Which change slows Frenkel-pair recovery, and by how much?

**Student:** My kinetic Monte Carlo run follows interstitials and vacancies in a model of implanted silicon. I want to predict how the density left at a fixed time responds when I change one condition and keep the rest. The rate equation gives 1/t at late times. Why not use that?

**Lecturer:** Because it replaces the local densities by their averages. Let's fix the starting case first. Interstitials and vacancies have the same initial density n₀ = 4 × 10²⁰ cm⁻³ each, and every position is drawn independently and uniformly. A vacancy therefore knows nothing about where "its" interstitial sits. Both species have the same diffusivity D, defined by a mean-square displacement 6Dt in three dimensions. Unlike defects annihilate at a capture radius R, and nothing else happens: no clusters, no traps, no surface. We assume D = 10⁻¹⁰ cm²/s and R = 0.5 nm, and we look at t = 10 s. The box is taken large enough to count as infinite. I write n for the density of each species, so the total defect density is 2n.

**Student:** Then the rate equation is dn/dt = −kn². What is k?

**Lecturer:** In the relative motion of a pair the diffusivities add to 2D. The steady concentration profile around an absorbing sphere is proportional to 1 − R/r, and its flux gives k = 4πR² · 2D · (1/R) = 8πDR. The solution is n = n₀/(1 + kn₀t), which tends to 1/(kt).

**Student:** That looks complete. What did it lose?

**Lecturer:** A conserved quantity. Let s be the interstitial density minus the vacancy density. Annihilation removes one of each, so it leaves s unchanged on scales much larger than R. Diffusion alone can level s. Random placement gives some regions more interstitials and others more vacancies, and those surpluses have no local partners.

**Student:** But the numbers are equal, so the surpluses average to zero.

**Lecturer:** The average of s is zero, but the average of |s| is not. Fix the starting positions and average over the hops. Each interstitial then contributes +G to s and each vacancy −G, where

G(r,t) = exp(−r²/4Dt)/(4πDt)^(3/2).

For independent positions the variances add, and the signs disappear on squaring:

σ² = 2n₀ ∫G² d³r = 2n₀/(8πDt)^(3/2).

Define a length λ = √(8πDt). Then σ² = 2n₀/λ³.

**Student:** So it is counting statistics in a volume λ³?

**Lecturer:** Yes. A volume λ³ initially held N = n₀λ³ of each species. The difference of two independent counts has standard deviation √(2N), and dividing by λ³ gives σ. Here λ = 1590 nm and N = 1.59 × 10⁹. As N grows, the sum of many independent contributions becomes Gaussian by the central limit theorem, so we take s as Gaussian with mean zero.

**Student:** That gives the difference. How do you get the densities themselves?

**Lecturer:** With one more premise, local segregation: where s is positive there are interstitials of density s and no vacancies, and where s is negative the reverse. Then n is the mean of the positive part of s:

n = ∫₀^∞ s exp(−s²/2σ²)/(σ√(2π)) ds = σ/√(2π).

Inserting σ,

n = √(n₀/(πλ³)) = √(n₀/π)/(8πDt)^(3/4).

**Student:** I object to the segregation. You removed the minority by decree.

**Lecturer:** Then compare times. In a region with surplus σ, a minority defect has a lifetime 1/(kσ) according to the rate constant. The surplus itself changes over a time of order t. Their ratio is

g = kσt = R√(2n₀λ).

It grows as t^(1/4), so the premise becomes better justified with time. Here g = 17.8. I will ask for g above 5 whenever we use the premise, and the densities we compute are those of this segregated model.

**Student:** And the comparison with the rate equation?

**Lecturer:** Since kt = λ²R, its late value is 1/(λ²R) = 7.96 × 10¹⁴ cm⁻³. The fluctuation law gives n = 5.65 × 10¹⁵ cm⁻³, larger by a factor of 7.10. The two late laws cross at λ = π/(n₀R²), which is 31.4 nm and corresponds to 3.93 ms. Our time lies beyond that crossing. Now change something, and predict before you calculate.

The fluctuation law is compared here with the late rate-equation law 1/(kt) as time runs, with n₀ = 4 × 10²⁰ cm⁻³, D = 10⁻¹⁰ cm²/s and R = 0.5 nm held fixed. The two lines cross at 3.93 ms, and from there on the ratio of the fluctuation density to the rate-equation density keeps growing. The vertical line marks g = 5, and only to its right do we accept the segregation premise behind the fluctuation law.

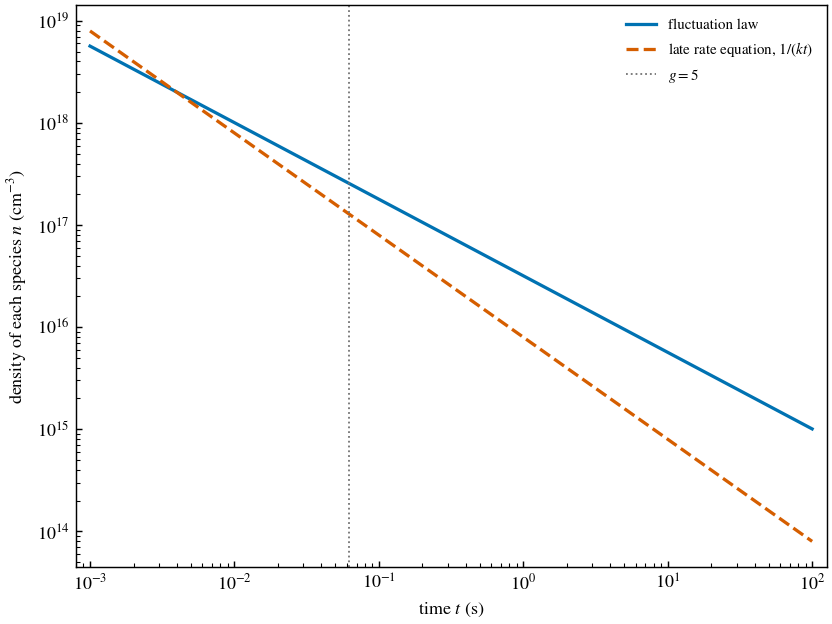

**Change 1: four times the diffusivity**

**Student:** I make D four times larger for both species. Everything runs four times faster, so a quarter of the defects remain?

**Lecturer:** The first half is right. D and t enter as a product, so you see the old run at four times the old time. The second half uses the 1/t law. Reason with the volume instead.

**Student:** λ doubles, so the volume λ³ grows by 8. The surplus count in it grows by √8. The surplus density changes by √8/8, which is 1/√8. So n falls, but by less than a factor of four.

**Lecturer:** And the calculation agrees: n goes from 5.65 × 10¹⁵ to 2.00 × 10¹⁵ cm⁻³, a factor of 0.354. The rate equation would have promised 1/4.

**Change 2: a quarter of the initial damage**

**Student:** Now I restore D and place a quarter as many defects of each kind. The late rate-equation result 1/(kt) doesn't contain n₀. Surely after such a long anneal the start is forgotten?

**Lecturer:** What would have to erase it?

**Student:** Annihilation can't, because it conserves s. Diffusion spreads s over λ, but λ is unchanged. So the memory is in the surplus. A quarter of the count has half the standard deviation, and n should halve.

**Lecturer:** Yes. The formula gives 2.83 × 10¹⁵ cm⁻³, a factor of 0.500. The segregation ratio is now 8.90, still above our limit.

**Student:** Then recovery is better with less damage.

**Lecturer:** By which measure? The remaining density is halved, but you started with a quarter. The surviving fraction n/n₀ rises from 1.41 × 10⁻⁵ to 2.83 × 10⁻⁵, so it doubles. Fewer defects survive, yet each one has a greater chance of surviving.

**Change 3: twice the capture radius**

**Student:** This one must help. I restore n₀ and double R. The defects find each other from farther away, k doubles, and the density halves.

**Lecturer:** Who is looking for whom at this stage?

**Student:** In an interstitial-rich region the vacancies are already gone. A larger R would remove them even faster, but it can't create partners for the surplus. So the effect on n is zero?

**Lecturer:** Within the segregated model, yes. R does not appear in the formula for n, so the density stays at 5.65 × 10¹⁵ cm⁻³. The late rate-equation density would fall to half. What does change is the crossing between the laws. Its length π/(n₀R²) falls by 4, and because t is proportional to λ², its time falls by 16, from 3.93 to 0.245 ms. A larger R brings the slow law on earlier.

**Change 4: a few extra interstitials**

**Student:** Suppose the implanted atoms push extra interstitials into the lattice. I restore R, keep the vacancies at n₀, and add m = 2 × 10¹⁶ cm⁻³ interstitials, also placed at random. That is a fraction 5.00 × 10⁻⁵ of n₀. I'd call the effect on the vacancies nil.

**Lecturer:** You compared m with the wrong density. The vacancies that survive do so in regions of vacancy surplus. What is the scale of that surplus now?

**Student:** σ, which is 1.42 × 10¹⁶ cm⁻³. So m is larger than σ! The extra interstitials shift the mean of s upward by more than one standard deviation. Most vacancy-rich regions turn interstitial-rich, and the vacancy density must drop strongly. The interstitial density must rise, because it equals the vacancy density plus m.

**Lecturer:** Good. Now calculate. The variance is σ² = (2n₀ + m)/λ³, the mean is m, and with z = m/σ the mean of the negative part gives

n_V = σ[exp(−z²/2)/√(2π) − (z/2) erfc(z/√2)].

For m = 0 this returns σ/√(2π). Its derivative with respect to z at fixed σ is −(σ/2) erfc(z/√2), which is negative, as your reasoning requires.

**Student:** With z = 1.41 I get n_V = 5.07 × 10¹⁴ cm⁻³. That is 0.0896 times the balanced value. The interstitials end at 2.05 × 10¹⁶ cm⁻³, a factor of 3.63 up.

**Lecturer:** So a small fraction of the initial damage has a large effect at late time.

**Student:** But then the rate equation with an excess should do the job. It says dn_V/dt = −kn_V(n_V + m), and the vacancies die exponentially.

**Lecturer:** Solve it:

n_V = m/[(1 + m/n₀) exp(kmt) − 1].

At our time this is 2.43 × 10⁵ cm⁻³, far below the fluctuation value. The rate equation gives every vacancy the average excess m as company. In the segregated model a fraction ½ erfc(z/√2) = 0.0791 of the volume still has a vacancy surplus, and there the vacancies have no interstitials to meet.

**Change 5: partners placed near each other**

**Student:** Last one. I remove the extra interstitials and change the placement. Each vacancy now starts near its own interstitial, with a Gaussian displacement of standard deviation b = 300 nm along each axis. The pairs themselves are still random. The densities are the same, so is n the same?

**Lecturer:** Ask what a region of size λ sees.

**Student:** b is smaller than λ. Many partners lie in the same region, and such a pair adds +1 and −1 to its surplus. Pairs that straddle a boundary still contribute. The surplus must shrink, so n falls. If b went to zero the surplus would vanish, and if b went to infinity I'd be back at independent placement.

**Lecturer:** Those two limits are a check on the answer. A pair with displacement u contributes G(r) − G(r − u). Squaring and integrating gives twice ∫G² minus twice the overlap, and the overlap is λ⁻³ exp(−u²/8Dt). Averaging over the Gaussian u turns it into (λ² + 2πb²)^(−3/2). Hence

σ² = (2n₀/λ³) f², with f² = 1 − (1 + 2πb²/λ²)^(−3/2).

Under segregation n is multiplied by f.

**Student:** f = 0.512, and n becomes 2.90 × 10¹⁵ cm⁻³. Is the segregation ratio still large?

**Lecturer:** It is multiplied by f too, and equals 9.12. That passes.

**Student:** Then I'll use b = 5 nm, and the formula will give me a tiny density.

**Lecturer:** It will give you a number without a premise. The ratio is then 0.172, below 1. The minority is no longer removed faster than the surplus changes, so n can't be read off from |s|. What you may conclude is that the surplus behind the slow law has been suppressed.

**Student:** Could I simply wait longer, since g grows with time?

**Lecturer:** It grows for independent placement. For b much smaller than λ, f tends to √(3π) b/λ. The ratio R√(2n₀λ) f then falls as λ^(−1/2), or t^(−1/4), so waiting makes it worse. The surplus σ falls as t^(−5/4), faster than 1/t. The slow t^(−3/4) law therefore rests on independent placement, and equal densities alone do not secure it.

**Student:** Let me collect the responses at fixed time, each change made alone:

- D times 4: n changes by a factor of 0.354.
- n₀ divided by 4: n changes by a factor of 0.500, and the surviving fraction doubles.
- R times 2: n is unchanged, and the slow law sets in 16 times earlier.
- Extra interstitials m: the vacancy density changes by a factor of 0.0896, the interstitial density by 3.63.
- Partners within b = 300 nm per axis: n changes by a factor of 0.512.

**Lecturer:** And one question predicts all five signs: what does the change do to the surplus that has no partner within λ?